## Trap fraction and hop rate from a collection profile

**Problem.** A thick model film of InAs quantum dots forms a simple cubic lattice of spacing $a$ = 5 ± 0.1 nm on a silicon readout chip. Electrons are released in a plane at distance $x$ from a flat contact that collects every electron reaching it. No bias acts in the film. The collected signal $S$, in arbitrary units, is

| $x$ (nm) | $S$ |
|---|---|
| 100 | 40.8 |
| 200 | 19.9 |
| 300 | 10.2 |
| 400 | 5.02 |
| 500 | 2.58 |

Each signal has an independent relative standard error $r$ = 2 %; the distances are taken as exact. Far from the contact, the electron population decays exponentially with time constant $\tau$ = 510 ± 10 ns. All these data are made up for the exercise and rounded. Find the trap fraction $f$, the rms range $\ell$ before capture far from the contact, and the total hop rate $\nu$ of an electron, with their standard errors.

**Premises.** Electrons hop independently to the six nearest neighbours with equal probability. A small fraction $f$ of the dots, chosen at random, captures an electron permanently at its first visit. There is no other loss in the film, and the film extends much farther than $\ell$ in every direction except towards the contact.

### Capture rate

A dot can capture an electron only when it is visited for the first time. Read backwards, a path ending on a new dot is a walk that has not returned to its starting point. Reversed hops have the same statistics, so after many hops the probability that a hop reaches a new dot tends to the escape probability $p$, the probability of never returning.

The number of visits to the starting dot, counting the start, is geometrically distributed with mean $G=1/p$. Summing the return probabilities over all hop numbers gives

$$G=\int_{[-\pi,\pi]^3}\frac{d^3\theta}{(2\pi)^3}\,\frac{1}{1-\lambda},\qquad \lambda=\tfrac13(\cos\theta_1+\cos\theta_2+\cos\theta_3).$$

Writing $1/(1-\lambda)=\int_0^\infty e^{-t(1-\lambda)}dt$ and integrating over the angles turns this into a single integral over the modified Bessel function $I_0$, whose value is Watson's:

$$G=\int_0^\infty e^{-t}I_0(t/3)^3\,dt=\frac{\sqrt6}{32\pi^3}\,\Gamma(\tfrac1{24})\Gamma(\tfrac5{24})\Gamma(\tfrac7{24})\Gamma(\tfrac{11}{24}).$$

Hence $G$ = 1.5164 and $p$ = 0.6595.

A new dot is a trap with probability $f$. The model replaces the fluctuating supply of new dots by its long-time mean, which gives a constant capture rate

$$k=pf\nu=\frac1\tau .$$

The mean number of hops before capture is $\nu/k=1/(pf)$. Successive hop directions are uncorrelated, so each hop adds $a^2$ to the mean square displacement, and

$$\ell=\frac{a}{\sqrt{pf}} .$$

The hop rate has cancelled.

### From the profile to the parameters

Let $\phi_m$ be the probability that an electron starting $m$ lattice planes from the contact is collected. One sixth of the hops lead to each adjacent plane, so

$$\frac{\nu}{6}\left(\phi_{m+1}+\phi_{m-1}-2\phi_m\right)=k\phi_m .$$

With $\phi_0=1$ and $\phi_m\to0$ deep in the film, the solution is $\phi_m=e^{-mab}$, where

$$2\cosh(ab)-2=6pf .$$

For small $ab$ the left side is $(ab)^2$, and therefore

$$f=\frac{a^2b^2}{6p},\qquad \ell=\frac{\sqrt6}{b},\qquad \nu=\frac{1}{pf\tau}=\frac{6}{a^2b^2\tau}.$$

The signal is proportional to $e^{-bx}$. For five points at equal intervals $d$, the least-squares slope of $\ln S$ gives

$$b=\frac{2\ln(S_1/S_5)+\ln(S_2/S_4)}{10\,d}.$$

The unknown signal scale cancels. The data give $1/b$ = 145 nm and $ab$ = 0.0345. The next term of the cosh series is smaller than $(ab)^2$ by the factor $(ab)^2/12$ = 9.9 × 10⁻⁵. The squared residuals of $\ln S$, divided by $r^2$, sum to 1.8 for three degrees of freedom.

Distance $x$ from the contact is the horizontal axis of the plot, which shows the collected signal on a logarithmic scale together with the least-squares line, whose decay length is fixed at $1/b$ = 145 nm. The five points lie close to the line while the signal falls by a factor of 15.8, as expected for a single exponential.

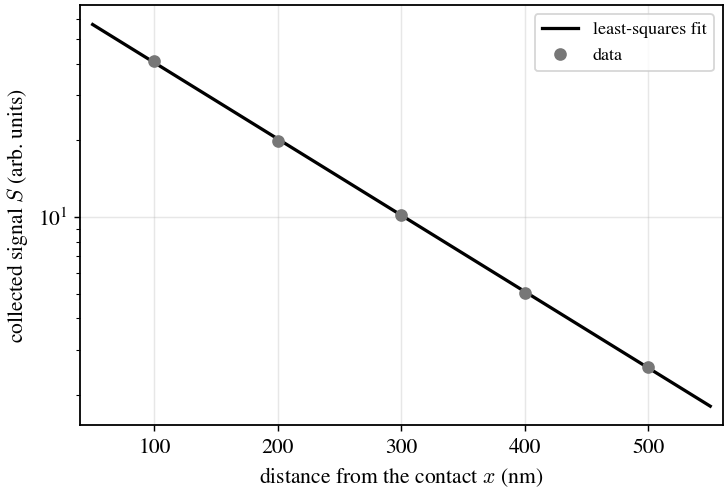

### Errors

Let $u_q$ be the relative standard error of a quantity $q$. To first order, each $\ln S_i$ has error $r$, and the squared coefficients in $bd$ sum to $(4+1+1+4)/100=1/10$. Thus

$$u_b=\frac{r}{\sqrt{10}\,bd},\qquad u_\ell=u_b,$$

$$u_f^2=4u_b^2+4u_a^2,\qquad u_\nu^2=u_f^2+u_\tau^2 ,$$

for independent errors in $S$, $a$ and $\tau$. The spacing error enters $f$ and $\nu$ but not $\ell$, because the profile measures the range directly as a length.

The errors of $f$ and $\nu$ are linked. Since $f\nu=1/(p\tau)$, an error in $a$ or $b$ shifts $\ln f$ and $\ln\nu$ by opposite amounts. Their correlation coefficient is $-u_f/u_\nu$ = −0.91, while the product $f\nu$ carries the relative error $u_\tau$ alone.

### Result

| Quantity | Value | Standard error |
|---|---|---|
| $f$ | 3.01 × 10⁻⁴ | 1.3 × 10⁻⁵ |
| $\ell$ (nm) | 355 | 3.3 |
| $\nu$ (s⁻¹) | 9.89 × 10⁹ | 4.8 × 10⁸ |

The mean number of hops before capture is $1/(pf)$ = 5040.